PROBLEM

A three-level ion of the Ca⁺ kind has the levels u = S1/2, e = P1/2 and g = D3/2. A laser drives u–e, and a cavity mode at 866 nm couples e–g. The ion starts in u with the cavity empty.
(a) Find the dark state at two-photon resonance and the passage it allows without losses.
(b) With losses, find the largest probability of emitting the photon through the cavity, and show that slow driving approaches it at every one-photon detuning.
(c) Evaluate the results for a model ion.

PREMISES AND CONVENTIONS

P1. One Zeeman sublevel of each level takes part. The laser and the cavity are treated in the rotating-wave approximation, and the laser couples u to e alone.
P2. Ω is the real Rabi frequency of the laser and g > 0 the ion–cavity coupling, both angular frequencies. The couplings are ħΩ/2 between |u,0⟩ and |e,0⟩, and ħg between |e,0⟩ and |g,1⟩. The digit in a ket counts cavity photons.
P3. κ > 0 is the decay rate of the cavity field amplitude, so a photon leaves at the rate 2κ. All of this loss passes through the output mirror.
P4. γ > 0 is the decay rate of the amplitude of e by spontaneous emission out of the cavity mode, so the population decays at the rate 2γ. Levels u and g are stable.
P5. Both decays are Markovian, into empty reservoirs. Every spontaneous emission, whether to u or to g, is counted as loss and ends the run.
P6. The cooperativity is defined as C = g²/(κγ).

STEP 1. EQUATIONS OF MOTION

Let ħω_u, ħω_e, ħω_g be the level energies, ω_L the laser frequency and ω_c the cavity frequency. Write the state as

|ψ⟩ = exp(−iω_u t) [ c_u|u,0⟩ + exp(−iω_L t)(c_e|e,0⟩ + c_g|g,1⟩) ].

The phase factors remove the time dependence of the laser coupling. They leave |e,0⟩ with the frequency Δ = ω_e − ω_u − ω_L, the one-photon detuning, and |g,1⟩ with the frequency ω_g + ω_c − ω_u − ω_L. Two-photon resonance means that the latter is zero. Without losses the Schrödinger equation is then

i ċ_u = (Ω/2) c_e
i ċ_e = Δ c_e + (Ω/2) c_u + g c_g
i ċ_g = g c_e.

STEP 2. DARK STATE AND LOSSLESS PASSAGE

A stationary state without any e component needs ċ_e = 0 at c_e = 0, hence (Ω/2)c_u + g c_g = 0. Normalisation gives

|D⟩ = cos Θ |u,0⟩ − sin Θ |g,1⟩, tan Θ = Ω/(2g).

All three right-hand sides vanish for |D⟩, so its eigenvalue is 0 for every Δ.

The orthogonal combination |B⟩ = sin Θ |u,0⟩ + cos Θ |g,1⟩ couples to |e,0⟩ with the strength

W = (Ω/2) sin Θ + g cos Θ = √(g² + Ω²/4).

The other two eigenfrequencies therefore obey λ² − Δλ − W² = 0, so that

λ± = Δ/2 ± √(Δ²/4 + W²).

The smaller of their distances from 0 is √(Δ²/4 + W²) − |Δ|/2. Since W ≥ g, it is at least √(Δ²/4 + g²) − |Δ|/2 > 0, and the gap stays open for all Ω.

Let Ω(t) = f(t/T) with f smooth, rising from 0 to Ω_f. At the start Θ = 0 and |D⟩ = |u,0⟩. By the adiabatic theorem the state follows |D⟩ as T → ∞, and the probability of |g,1⟩ at the end is

sin²Θ_f = Ω_f²/(Ω_f² + 4g²).

It tends to 1 for Ω_f/g → ∞. The coupling to the empty mode has taken the place of a second laser.

STEP 3. EQUATIONS WITH LOSSES

As long as nothing has been emitted, P3 to P5 add the amplitude decays:

ċ_u = −i(Ω/2) c_e
ċ_e = −(γ + iΔ) c_e − i(Ω/2) c_u − i g c_g
ċ_g = −κ c_g − i g c_e, (1)

with c_u(0) = 1 and c_e(0) = c_g(0) = 0. In the squared norm the coupling terms cancel, which leaves

d/dt (|c_u|² + |c_e|² + |c_g|²) = −2γ|c_e|² − 2κ|c_g|². (2)

The two terms on the right are the probability densities of the two kinds of emission. Define

P_c = 2κ ∫|c_g|² dt (photon through the cavity),
P_s = 2γ ∫|c_e|² dt (spontaneous loss),
P_0 = limit of the squared norm for t → ∞ (no emission),

with all integrals from 0 to ∞. Integrating (2) gives

P_c + P_s + P_0 = 1. (3)

After a cavity emission the system is in |g,0⟩, which neither the laser nor the empty mode couples to another state. A run thus yields at most one cavity photon.

STEP 4. AN IDENTITY FOR THE EFFICIENCY

Write (1) as ċ_g + κc_g = −i g c_e, take the squared modulus and integrate:

∫|ċ_g|² dt + κ ∫ (d|c_g|²/dt) dt + κ² ∫|c_g|² dt = g² ∫|c_e|² dt.

The middle integral is |c_g(∞)|² − |c_g(0)|². The second term is 0 by the initial condition. The first is 0 as well: ∫|c_g|² dt is finite by (3), and ċ_g is bounded by (1) because no amplitude exceeds 1 in modulus, so c_g → 0. Inserting the definitions of P_c and P_s,

∫|ċ_g|² dt + κP_c/2 = g²P_s/(2γ).

Multiplication by 2/κ gives

P_c = C P_s − (2/κ) ∫|ċ_g|² dt.

Now replace P_s by 1 − P_c − P_0 from (3) and solve for P_c:

P_c = [ C(1 − P_0) − (2/κ) ∫|ċ_g|² dt ] / (1 + C). (4)

STEP 5. THE BOUND

Both subtracted terms in (4) are non-negative. Hence, for every bounded pulse Ω(t) and every Δ,

P_c ≤ C/(1 + C). (5)

Equality would require ċ_g = 0 at all times. Then c_g would keep its initial value 0 and P_c would vanish, whereas C/(1 + C) > 0. No single pulse therefore reaches the bound, and it remains to show that slow driving comes arbitrarily close.

STEP 6. SLOW DRIVING APPROACHES THE BOUND

Take a constant Ω > 0 from t = 0 on, and write the three equations as ċ = Mc with a constant matrix M.

First, P_0 = 0. By (2) no eigenvalue of M has a positive real part. If one had real part 0, the norm of its mode would be constant, and (2) would force c_e = c_g = 0. The equation for ċ_e would then give Ωc_u = 0, so the mode would vanish. All modes therefore decay.

Second, the vector v = ċ obeys the same equation, v̇ = Mv. Its initial value is v(0) = Mc(0), which has the single component −iΩ/2 along |e,0⟩. Applying (2) to v and integrating,

2γ ∫|ċ_e|² dt + 2κ ∫|ċ_g|² dt = Ω²/4, hence ∫|ċ_g|² dt ≤ Ω²/(8κ).

With both facts, (4) and (5) enclose the efficiency:

[C − Ω²/(4κ²)]/(1 + C) ≤ P_c ≤ C/(1 + C). (6)

For Ω/(2κ) → 0 the two sides meet, and P_c → C/(1 + C). Neither side contains Δ.

STEP 7. WHAT THE DETUNING CHANGES

The eigenvalues λ of M solve

λ[(λ + γ + iΔ)(λ + κ) + g²] + (Ω²/4)(λ + κ) = 0.

For Ω → 0 one root tends to 0, and its mode tends to |u,0⟩. To leading order in Ω², the bracket is taken at λ = 0 and the last factor becomes κ:

λ = −(Ω²/4)κ/[(γ + iΔ)κ + g²] = −(Ω²/4)/[γ(1 + C) + iΔ].

The population of u decays at the rate R = −2 Re λ, that is

R = (Ω²/2) γ(1 + C)/[γ²(1 + C)² + Δ²]. (7)

At fixed Ω, detuning lengthens the emission time 1/R, while the limiting efficiency stays the same.

STEP 8. NUMERICAL ILLUSTRATION

The model ion emits into the cavity at 866 nm. Its parameters are assumed: g = 3.0 × 10⁷ s⁻¹, κ = 1.0 × 10⁷ s⁻¹, γ = 7.0 × 10⁷ s⁻¹, and a constant drive Ω = 2.0 × 10⁶ s⁻¹. The results belong to this model.

Cooperativity: C = g²/(κγ) = 1.29.
Upper bound (5): C/(1 + C) = 0.56250.
Lower bound from (6): 0.55812.

The value of P_c between these bounds follows from the matrix X = ∫ c c† dt. Integrating d(cc†)/dt = Mcc† + cc†M† from 0 to ∞ gives the linear system

MX + XM† = −c(0)c†(0), with P_c = 2κX_gg.

It has a unique solution because all eigenvalues of M have negative real parts. Solving it at resonance and at an assumed detuning Δ = 3.0 × 10⁸ s⁻¹, and taking 1/R from (7), gives

Δ = 0: P_c = 0.56219, 1/R = 8.00 × 10⁻⁵ s
Δ = 3.0 × 10⁸ s⁻¹: P_c = 0.56246, 1/R = 3.61 × 10⁻⁴ s

The detuning lengthens the leading-order emission time by the factor 4.52. Both efficiencies lie within the limits of (6).

Step 6 is illustrated by plotting P_c and the two bounds of (6) against the constant drive Ω, with g = 3.0 × 10⁷ s⁻¹, κ = 1.0 × 10⁷ s⁻¹ and γ = 7.0 × 10⁷ s⁻¹ held fixed, at Δ = 0 and Δ = 3.0 × 10⁸ s⁻¹. As Ω decreases, the lower bound rises towards C/(1 + C), and the efficiencies at both detunings approach this same limit.

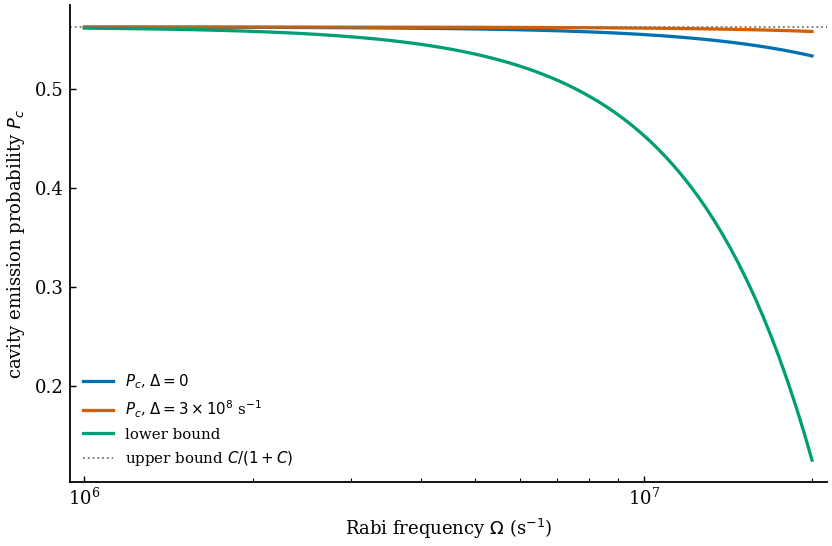

ANSWER

(a) |D⟩ = cos Θ |u,0⟩ − sin Θ |g,1⟩ with tan Θ = Ω/(2g). Without losses, a slow rise of Ω carries |u,0⟩ towards |g,1⟩.
(b) P_c ≤ C/(1 + C) with C = g²/(κγ), for every one-photon detuning. Slow driving approaches this value.
(c) For the model ion the bound is 0.56250.